\section{Gaussian isokinetic equations for a molecular gas}

\subsection{Premises and conventions}

Consider $N$ identical O$_2$ molecules, modelled as classical rigid linear rotors. Molecule $i$ has mass $M$, centre of mass $\mathbf R_i$, velocity $\mathbf V_i=\dot{\mathbf R}_i$, momentum $\mathbf P_i=M\mathbf V_i$, unit axis vector $\mathbf u_i$, moment of inertia $I$ and angular velocity $\boldsymbol\omega_i$ perpendicular to $\mathbf u_i$, so that $\dot{\mathbf u}_i=\boldsymbol\omega_i\times\mathbf u_i$. The potential energy $U(\mathbf R_1,\dots,\mathbf R_N,\mathbf u_1,\dots,\mathbf u_N)$ is twice continuously differentiable and has no explicit time dependence. Forces and torques are
\begin{equation}
\mathbf F_i=-\frac{\partial U}{\partial\mathbf R_i},\qquad
\boldsymbol\tau_i=-\mathbf u_i\times\frac{\partial U}{\partial\mathbf u_i}.
\label{eq:forces}
\end{equation}
The translational and rotational kinetic energies are
\begin{equation}
K=\sum_i\frac{|\mathbf P_i|^2}{2M},\qquad
K_{\rm rot}=\sum_i\frac{I|\boldsymbol\omega_i|^2}{2}.
\end{equation}
The constraint is $K=K_0$ with $K_0>0$; $K_{\rm rot}$ is free. The dynamics is defined by Gauss's principle of least constraint: at given positions and velocities, the actual accelerations minimise the mass-weighted squared deviation from the accelerations that the applied forces alone would produce, among all accelerations compatible with the constraints.

\subsection{The Gauss function of a rigid rotor}

Let the atoms $a=1,2$ of one molecule have masses $m_a$ and positions $\mathbf r_a=\mathbf R+d_a\mathbf u$, where $\sum_a m_ad_a=0$ and $\sum_a m_ad_a^2=I$. With applied atomic forces $\mathbf f_a$, the molecule contributes
\begin{equation}
\frac12\sum_a m_a\left|\ddot{\mathbf r}_a-\frac{\mathbf f_a}{m_a}\right|^2
=\frac M2|\dot{\mathbf V}|^2+\frac I2|\ddot{\mathbf u}|^2
-\dot{\mathbf V}\cdot\mathbf F-\ddot{\mathbf u}\cdot\mathbf g+C_1 ,
\label{eq:atomic}
\end{equation}
where $\mathbf F=\sum_a\mathbf f_a$, $\mathbf g=\sum_a d_a\mathbf f_a=-\partial U/\partial\mathbf u$, and $C_1$ contains no acceleration. The cross term between $\dot{\mathbf V}$ and $\ddot{\mathbf u}$ vanishes because $\sum_a m_ad_a=0$.

Differentiating $\dot{\mathbf u}=\boldsymbol\omega\times\mathbf u$ and using $\boldsymbol\omega\cdot\mathbf u=0$ gives
\begin{equation}
\ddot{\mathbf u}=\dot{\boldsymbol\omega}\times\mathbf u-|\boldsymbol\omega|^2\mathbf u .
\end{equation}
Differentiating $\boldsymbol\omega\cdot\mathbf u=0$ gives $\dot{\boldsymbol\omega}\cdot\mathbf u=0$. The two terms of $\ddot{\mathbf u}$ are orthogonal, hence
\begin{equation}
|\ddot{\mathbf u}|^2=|\dot{\boldsymbol\omega}|^2+|\boldsymbol\omega|^4,\qquad
\ddot{\mathbf u}\cdot\mathbf g=\dot{\boldsymbol\omega}\cdot\boldsymbol\tau-|\boldsymbol\omega|^2\,\mathbf u\cdot\mathbf g ,
\end{equation}
with $\boldsymbol\tau=\mathbf u\times\mathbf g$, in agreement with \eqref{eq:forces}. Inserting this into \eqref{eq:atomic}, completing the squares, summing over molecules and dropping terms without accelerations leaves
\begin{equation}
Z=\frac12\sum_i M\left|\dot{\mathbf V}_i-\frac{\mathbf F_i}{M}\right|^2
+\frac12\sum_i I\left|\dot{\boldsymbol\omega}_i-\frac{\boldsymbol\tau_i}{I}\right|^2 .
\label{eq:Z}
\end{equation}

\subsection{Minimisation}

The constraint restricts velocities. Its time derivative restricts accelerations:
\begin{equation}
\sum_i M\mathbf V_i\cdot\dot{\mathbf V}_i=0 .
\label{eq:acc}
\end{equation}
This condition contains no $\dot{\boldsymbol\omega}_i$. The second sum in \eqref{eq:Z} therefore takes its minimum, zero, at $\dot{\boldsymbol\omega}_i=\boldsymbol\tau_i/I$, which is compatible with $\dot{\boldsymbol\omega}_i\cdot\mathbf u_i=0$ because $\boldsymbol\tau_i\cdot\mathbf u_i=0$.

For the first sum, add $\alpha$ times the left side of \eqref{eq:acc} to $Z$ and set the derivative with respect to $\dot{\mathbf V}_i$ to zero:
\begin{equation}
M\dot{\mathbf V}_i-\mathbf F_i+\alpha M\mathbf V_i=0 .
\label{eq:stationary}
\end{equation}
Taking the scalar product with $\mathbf V_i$, summing and using \eqref{eq:acc} fixes the multiplier. The equations of motion are
\begin{equation}
\begin{aligned}
\dot{\mathbf R}_i&=\frac{\mathbf P_i}{M}, &
\dot{\mathbf P}_i&=\mathbf F_i-\alpha\mathbf P_i,\\
\dot{\mathbf u}_i&=\boldsymbol\omega_i\times\mathbf u_i, &
I\dot{\boldsymbol\omega}_i&=\boldsymbol\tau_i,
\end{aligned}
\qquad
\alpha=\frac{\sum_i\mathbf F_i\cdot\mathbf P_i/M}{\sum_i|\mathbf P_i|^2/M}
=\frac{\sum_i\mathbf F_i\cdot\mathbf V_i}{2K_0}.
\label{eq:motion}
\end{equation}

The stationary point is the unique minimum. Any other admissible set of accelerations is $\dot{\mathbf V}_i+\boldsymbol\delta_i$ with $\sum_i M\mathbf V_i\cdot\boldsymbol\delta_i=0$. By \eqref{eq:stationary}, the first sum of $Z$ then changes by
\begin{equation}
-\alpha\sum_i M\mathbf V_i\cdot\boldsymbol\delta_i+\frac12\sum_i M|\boldsymbol\delta_i|^2
=\frac12\sum_i M|\boldsymbol\delta_i|^2 ,
\end{equation}
which is positive unless every $\boldsymbol\delta_i$ vanishes. The minimum value is $Z_{\min}=\frac12\alpha^2\sum_i M|\mathbf V_i|^2=\alpha^2K_0$.

If the forces sum to zero, summing the momentum equation gives $\dot{\mathbf P}_{\rm tot}=-\alpha\mathbf P_{\rm tot}$. A total momentum that is initially zero then stays zero.

\subsection{Energy balance}

The chain rule and \eqref{eq:forces} give
\begin{equation}
\frac{dU}{dt}=-\sum_i\mathbf F_i\cdot\mathbf V_i-\sum_i\boldsymbol\tau_i\cdot\boldsymbol\omega_i,
\qquad
\frac{dK_{\rm rot}}{dt}=\sum_i\boldsymbol\tau_i\cdot\boldsymbol\omega_i .
\label{eq:power}
\end{equation}
Adding the two equations eliminates the torques:
\begin{equation}
\alpha=-\frac{1}{2K_0}\frac{d}{dt}\left(U+K_{\rm rot}\right).
\label{eq:alphaU}
\end{equation}
The shorter form $-(dU/dt)/(2K_0)$ holds when the total rotational power $\sum_i\boldsymbol\tau_i\cdot\boldsymbol\omega_i$ vanishes, in particular for point particles. Since $K$ is constant, the total energy $E=K+K_{\rm rot}+U$ obeys $\dot E=-2K_0\alpha$; a positive $\alpha$ removes energy.

\subsection{Time reversibility}

Given a solution of \eqref{eq:motion}, define
\begin{equation}
\mathbf R_i'(t)=\mathbf R_i(-t),\quad
\mathbf P_i'(t)=-\mathbf P_i(-t),\quad
\mathbf u_i'(t)=\mathbf u_i(-t),\quad
\boldsymbol\omega_i'(t)=-\boldsymbol\omega_i(-t).
\end{equation}
Forces and torques depend on positions and axes, so $\mathbf F_i'(t)=\mathbf F_i(-t)$ and $\boldsymbol\tau_i'(t)=\boldsymbol\tau_i(-t)$. The multiplier is odd in the momenta, so $\alpha'(t)=-\alpha(-t)$. Therefore
\begin{equation}
\frac{d\mathbf P_i'}{dt}=\dot{\mathbf P}_i(-t)
=\mathbf F_i(-t)-\alpha(-t)\mathbf P_i(-t)
=\mathbf F_i'-\alpha'\mathbf P_i' .
\end{equation}
Likewise $\dot{\mathbf R}_i'=-\dot{\mathbf R}_i(-t)=\mathbf P_i'/M$, $\dot{\mathbf u}_i'=-\dot{\mathbf u}_i(-t)=\boldsymbol\omega_i'\times\mathbf u_i'$ and $I\dot{\boldsymbol\omega}_i'=\boldsymbol\tau_i'$. The reversed trajectory solves the same equations.

\subsection{Limit of rescaling at each step}

Start a step of length $h$ from a state with $K=K_0$. Advance the momenta to $\mathbf P_i+h\mathbf F_i$, then multiply all of them by the factor $s$ that restores $K_0$. With $\beta=\sum_i|\mathbf F_i|^2/(2MK_0)$, the kinetic energy before rescaling is
\begin{equation}
K^*=K_0\left(1+2\alpha h+\beta h^2\right),
\end{equation}
and hence
\begin{equation}
s=\sqrt{\frac{K_0}{K^*}}=1-\alpha h+\frac{3\alpha^2-\beta}{2}h^2+O(h^3).
\end{equation}
The new momentum is
\begin{equation}
s(\mathbf P_i+h\mathbf F_i)=\mathbf P_i+h(\mathbf F_i-\alpha\mathbf P_i)
+h^2\left[\frac{3\alpha^2-\beta}{2}\mathbf P_i-\alpha\mathbf F_i\right]+O(h^3).
\label{eq:rescale}
\end{equation}
Its term linear in $h$ is that of \eqref{eq:motion}. Let the positions advance by $h\mathbf V_i$, and let $\mathbf u_i$ and $\boldsymbol\omega_i$ advance by a one-step scheme with error $O(h^2)$ per step that preserves $|\mathbf u_i|=1$ and $\mathbf u_i\cdot\boldsymbol\omega_i=0$. The complete step then has error $O(h^2)$.

On a bounded neighbourhood of a trajectory over a finite time $t$, the right-hand sides of \eqref{eq:motion} have a Lipschitz constant $L$. Each step error grows by at most a factor $e^{Lt}$, and there are $t/h$ steps, so the accumulated error is $O(h)$. Stepwise rescaling of the translational momenta thus converges to the Gaussian isokinetic trajectory as $h\to0$.

\subsection{Numerical illustration}

Take three O$_2$ molecules of mass $32$ amu in a three-dimensional cell. At one instant their velocities and forces lie in the $xy$ plane, with the given velocities and assumed model forces below. Both sets sum to zero.

\begin{center}
\begin{tabular}{crrrr}
\hline
Molecule & $V_x$ (m/s) & $V_y$ (m/s) & $F_x$ (meV/nm) & $F_y$ (meV/nm)\\
\hline
1 & $400$ & $100$ & $40$ & $-10$\\
2 & $-300$ & $200$ & $-15$ & $25$\\
3 & $-100$ & $-300$ & $-25$ & $-15$\\
\hline
\end{tabular}
\end{center}

The translational kinetic energy is $K_0=66.3$ meV. With the convention $K_0=\frac12(3N-3)k_{\rm B}T$ for zero total momentum, this corresponds to $T=257$ K. The forces deliver the translational power $\sum_i\mathbf F_i\cdot\mathbf V_i=31.5$ meV/ps, so
\begin{equation}
\alpha=\frac{\sum_i\mathbf F_i\cdot\mathbf V_i}{2K_0}=0.237\ \mathrm{ps}^{-1}.
\end{equation}

Let the total rotational power have the assumed value $-12$ meV/ps. Equation \eqref{eq:power} then gives $dU/dt=-19.5$ meV/ps. Using $-(dU/dt)/(2K_0)=0.147$ ps$^{-1}$ as the multiplier would make $K$ change at $12$ meV/ps; the multiplier from \eqref{eq:alphaU}, which includes $dK_{\rm rot}/dt$, keeps $K$ constant.

For the $x$ momentum of molecule 1, the isokinetic equation gives $\dot P_x=8.5000$ meV/nm. One rescaled step, expressed as momentum change divided by $h$, gives $8.4661$ meV/nm for $h=10$ fs and $8.4966$ meV/nm for $h=1$ fs. The deviation falls in proportion to $h$ to within five percent, as the quadratic term in \eqref{eq:rescale} requires.

The plot below shows this momentum change divided by $h$ as a function of the step length, for the velocities and forces of the table, together with the expansion \eqref{eq:rescale} truncated after the $h^2$ term. Both curves approach the isokinetic value as $h\to0$; at long steps the full result lies above the truncated expansion.

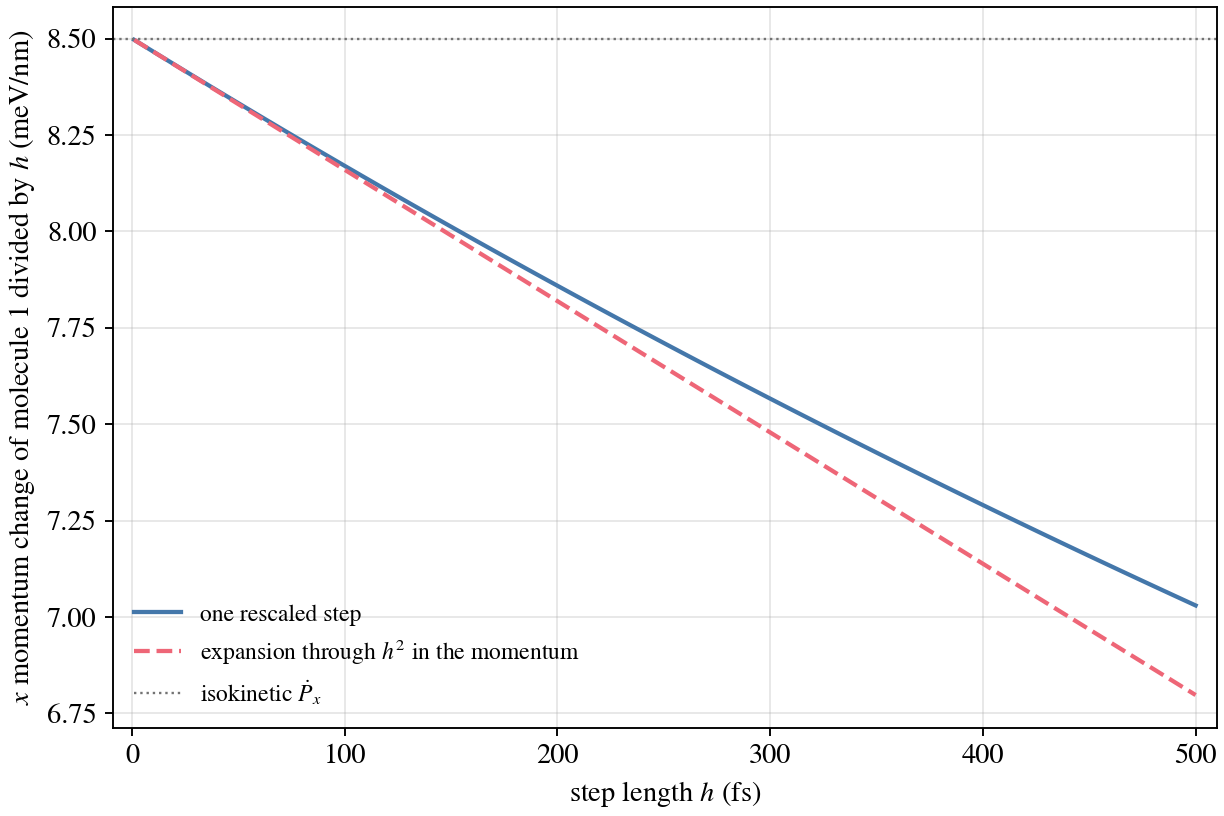

